**From gate voltage to electron density in graphene**

The goal is a closed formula for the electron density n that a gate induces in graphene. Pause at each prediction and write down your answer before reading on.

**1. Premises and conventions**

• q > 0 is the elementary charge, so an electron carries −q. All densities and capacitances are per unit area.

• The graphene is a uniform sheet with energies E = ±ħv|k|, measured from the Dirac point. The velocity v is an assumed parameter of the model. Each k carries a fourfold degeneracy, two for spin and two for valley.

• The electrons have their zero-temperature distribution: all states below the Fermi energy E_F are filled and all states above it are empty. E_F is also measured from the Dirac point.

• The insulating layer between gate and sheet, here an ionic liquid, is represented by a constant capacitance C. A change of charge on the gate by +qn changes the electrostatic potential drop from gate to sheet by qn/C.

• The gate is a metal whose Fermi level keeps a fixed distance from its own electrostatic energy. No current flows between gate and sheet, and any fixed charge stays constant.

• V is the gate voltage measured from the value at which the sheet is neutral. The case treated is V > 0.

**2. Density and Fermi energy**

Predict: does n grow as E_F or as E_F²?

The filled conduction states form a disc of radius k_F in the plane of k. A sheet of area A has A/(2π)² values of k per unit area of that plane. With the fourfold degeneracy,

n = 4 · πk_F² / (2π)² = k_F²/π.

Hence k_F = √(πn), and the linear band gives

E_F = ħv√(πn).  (1)

The density grows as E_F², because the disc has two dimensions and its radius is proportional to E_F.

**3. Where the gate voltage goes**

Predict: is the whole of V dropped across the capacitor?

A voltmeter between gate and sheet reads the difference of their electrochemical potentials. Call these μ_g and μ_s, and let V_G be the voltage of the gate relative to the sheet. A positive gate lowers the energy of electrons there, so

qV_G = μ_s − μ_g.

Let φ_s and φ_g be the electrostatic potentials of sheet and gate. The Dirac point lies at −qφ_s + a_s, with a constant a_s, and the sheet is filled up to E_F above it. The gate is filled up to −qφ_g + a_g, with a constant a_g. Therefore

qV_G = E_F + q(φ_g − φ_s) + a_s − a_g.

Write the same equation for the neutral sheet, where E_F = 0, and subtract it. The constants cancel. What remains of the potential drop is its change, which is qn/C by the capacitor premise:

qV = E_F + q²n/C.  (2)

So V is shared. One part charges the capacitor, and the other raises the Fermi level within the band.

The sign of the carriers also follows. A sheet with extra holes would have E_F < 0 and a negative net electron density, so both terms on the right of (2) would be negative. A neutral sheet gives V = 0. Thus V > 0 requires extra electrons, and (1) applies.

**4. An equation for the density**

Insert (1) into (2) and divide by q:

qn/C + ħv√(πn)/q = V.  (3)

Predict: which substitution turns this into a quadratic equation?

Take s = √n, with s > 0. Multiply (3) by C/q and define

b = √π Cħv/q².

The result is

s² + bs − CV/q = 0.  (4)

Its two roots are

s = [−b ± √(b² + 4CV/q)]/2.

Predict: which sign belongs to the physical solution?

The product of the roots is −CV/q, which is negative for V > 0. One root is therefore positive and the other negative. Since s is the positive square root of n, the plus sign is required:

s = [√(b² + 4CV/q) − b]/2.  (5)

**5. Back to n**

Squaring (5) directly would work, but (4) offers a shorter path: s² = CV/q − bs. Insert (5) into the last term:

n = CV/q + b²/2 − (b/2)√(b² + 4CV/q).

Predict: which density sets the natural scale here?

The term b²/2 has the dimension of a density and does not depend on V. Name it

nQ = b²/2 = (π/2)(Cħv/q²)².

Then b² = 2nQ. Taking b out of the square root gives

(b/2)√(b² + 4CV/q) = (b²/2)√(1 + 4CV/(qb²)) = nQ√(1 + 2CV/(q nQ)).

The closed relation is therefore

**n = CV/q + nQ[1 − √(1 + 2CV/(q nQ))], for V > 0.**  (6)

With the dimensionless voltage x = CV/(q nQ), it reads

n/nQ = 1 + x − √(1 + 2x) = ½[√(1 + 2x) − 1]².  (7)

Expanding the square confirms the second form, which also shows that n is positive.

**6. Test the result at its two ends**

Predict: how does n depend on C when V is very small?

For x → 0, √(1 + 2x) = 1 + x − x²/2 + …, so (7) gives n/nQ → x²/2. Restoring the symbols,

n → (1/π)(qV/ħv)².

The capacitance has cancelled. Comparison with (1) shows that E_F → qV: in this limit the band takes the whole voltage.

For x → ∞, the square root grows more slowly than x, so the ratio of n to CV/q tends to 1. In this limit the capacitor takes the whole voltage, in the sense that its fraction of V tends to 1.

Predict: at what density are the two shares equal?

By (1) and (2), the ratio of the band share to the capacitor share is

E_F/(q²n/C) = b/s.

The shares are equal at s = b, that is, at n = b² = 2nQ. Equation (4) then gives CV/q = 2b² = 4nQ, so the crossover voltage is

V_eq = 4q nQ/C.  (8)

Since s in (5) increases with V, the band takes the larger share below V_eq and the capacitor takes it above.

The dimensionless voltage x = CV/(q nQ) is varied along the horizontal axis, and the density n/nQ from (7) is plotted with its two limits, x²/2 and x; in these scaled variables no other parameter has to be fixed. The full curve follows the band limit at small x and approaches the capacitor limit at large x, staying below both. The vertical line marks the crossover voltage V_eq, at x = 4, where neither limit alone describes the density well.

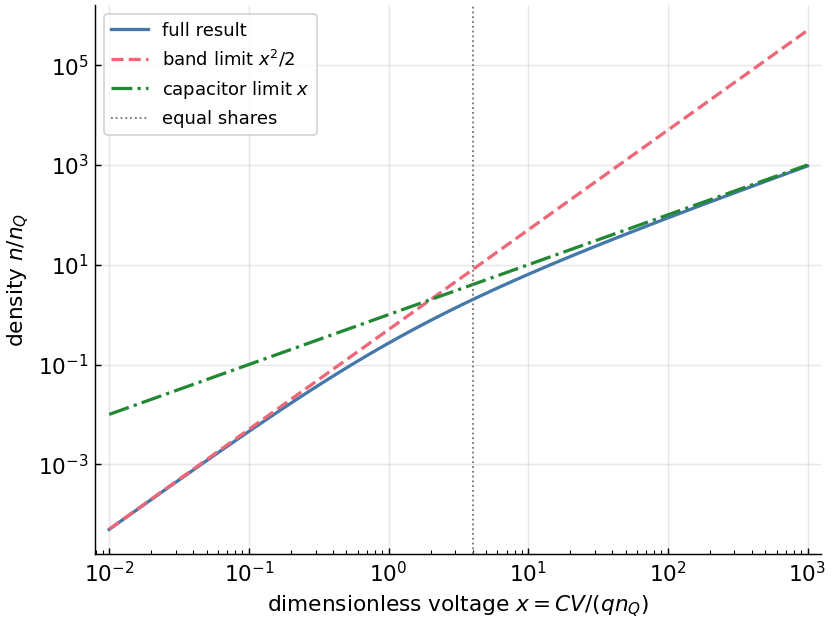

**7. Test the slope**

Predict: what does the sheet look like to a small additional gate voltage?

Differentiating (6) with respect to V gives the capacitance seen at the gate:

C_tot = q dn/dV = C[1 − 1/√(1 + 2x)].  (9)

The same quantity follows from (2) without solving for n. Differentiate (2) with respect to n and divide by q²:

1/C_tot = 1/C_q + 1/C, where C_q = q² dn/dE_F.

This is a series connection of C with the quantum capacitance C_q. From (1), n = E_F²/(πħ²v²), so

C_q = 2q²E_F/(πħ²v²) = 2q²√n/(√π ħv) = C · 2s/b.

By (5), 2s/b = √(1 + 2x) − 1. Inserting C_q = C[√(1 + 2x) − 1] into the series formula gives C_tot = C C_q/(C + C_q) = C[1 − 1/√(1 + 2x)], in agreement with (9).

**8. Numerical illustration: an ionic-liquid gate**

Take C = 10 μF/cm² and V = 0.5 V, with the assumed velocity v = 10⁶ m/s. The results belong to this model sheet.

Predict: will the density be closer to CV/q or to zero?

First find the two densities that enter (6):

CV/q = 3.12 × 10¹³ cm⁻²

nQ = 2.65 × 10¹³ cm⁻²

Their ratio is x = 1.18, and √(1 + 2x) = 1.831. Equation (6) then gives

n = 9.16 × 10¹² cm⁻².

This is 29.4 percent of CV/q, so the density is closer to zero.

Now check the voltage balance. Equation (1) gives E_F = 0.353 eV, so the band takes 0.353 V. The capacitor takes qn/C = 0.147 V. The two shares add up to the applied 0.5 V.

The band has the larger share, as (8) requires: the crossover voltage is V_eq = 1.70 V, which lies above the applied voltage. For a small further change of V, (9) gives C_tot = 4.54 μF/cm².